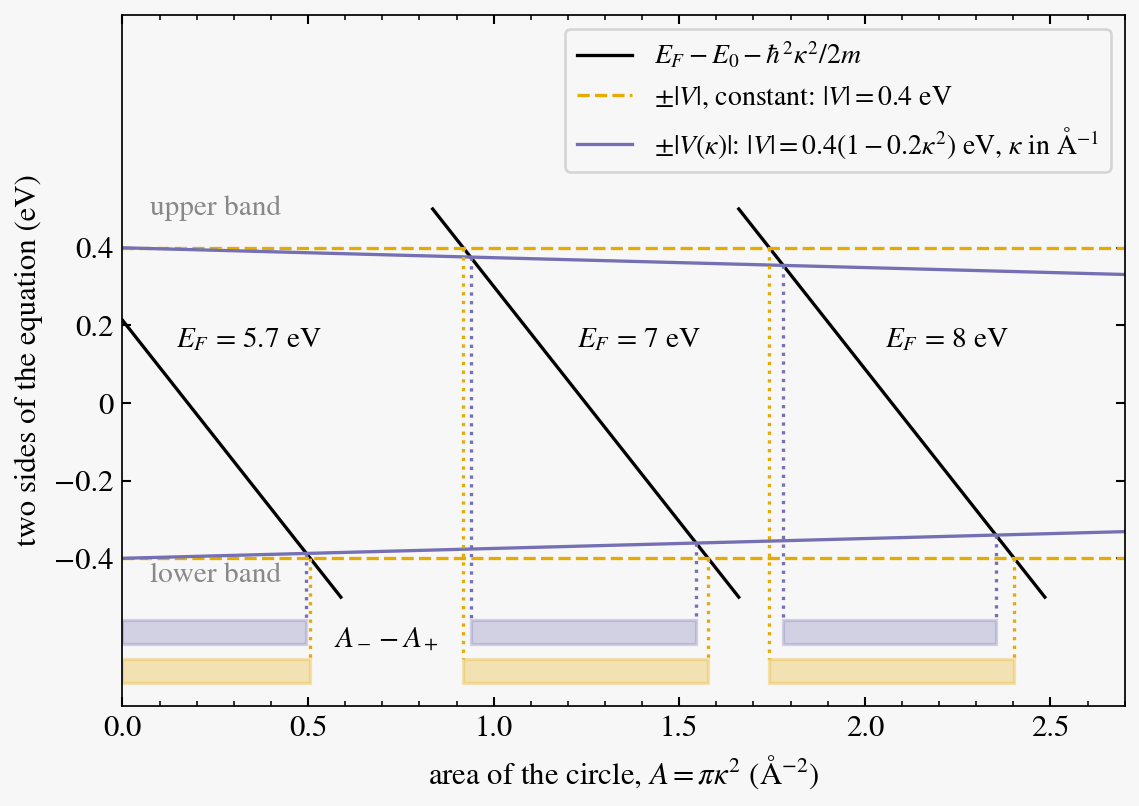

**Exercise.** In a two-wave model of a nearly free electron, a lattice potential couples two plane waves with strength $|V|$. On the Bragg plane the Fermi surface cuts out circles of radius $\kappa$, given by

$$E_F-E_0-\frac{\hbar^2\kappa^2}{2m}=\pm|V|,$$

with plus for the upper band and minus for the lower. Here $E_F$ is the Fermi energy, $m$ the electron mass and $E_0$ the free-electron energy at $\kappa=0$. The figure solves this equation graphically for two assumed couplings, one constant and one varying with $\kappa$. Each bar at the bottom shows the difference $A_--A_+$ between the lower-band and upper-band areas; a missing circle counts as zero area.

Now work backwards, from bars to coupling.

1. Find the steepness of the black lines. Use it to turn the violet bars at 7 and 8 eV into coupling strengths.
2. At which area $A$ does each of these strengths apply?
3. Repeat the conversion at 5.7 eV. Is the result a coupling strength? Find the lowest $E_F$ at which the conversion works.

**Solution.**

**1.** The 7 eV line falls by 1.0 eV between $A\approx0.84$ and $1.66$ Å$^{-2}$, so its steepness is $1.0/0.82\approx1.22$ eV Å$^2$. The other lines are parallel to it: changing $E_F$ only shifts the line.

Along a bar, the black line descends from $+|V|$ at the left end to $-|V|$ at the right end. Bar length times steepness is therefore the sum of the two couplings, and half of it is their mean:

- 7 eV: $(1.55-0.94)\times1.22/2\approx0.37$ eV
- 8 eV: $(2.35-1.78)\times1.22/2\approx0.35$ eV

The yellow bars keep their length between these energies because their coupling is the same at every crossing.

**2.** The violet coupling is a straight line when plotted against $A$, so the mean of its two end values is its value midway between them. The strengths belong to the bar centres, $A\approx1.25$ and $2.07$ Å$^{-2}$. Go straight up from each centre to the upper violet line to check them. Two Fermi energies thus sample the coupling at two places; a more strongly curved $|V|$ would make the midpoint rule approximate.

**3.** The same recipe gives $0.50\times1.22/2\approx0.3$ eV. The upper violet line is nowhere that low above this bar, so this is not a coupling strength.

The left edge of the plot shows why. The black line starts at about 0.21 eV, already below the upper violet line, and never meets it. The upper band has no circle, and the bar is the whole lower-band area. Its length now records how far the line falls from its starting height, so it depends on $E_F$ even for constant coupling.

For the conversion to work, the line must start at 0.40 eV or higher. It has to be raised by about 0.19 eV, which gives

$$E_F\approx5.7+0.19\approx5.9\ \text{eV}.$$

At this threshold the upper circle is a single point.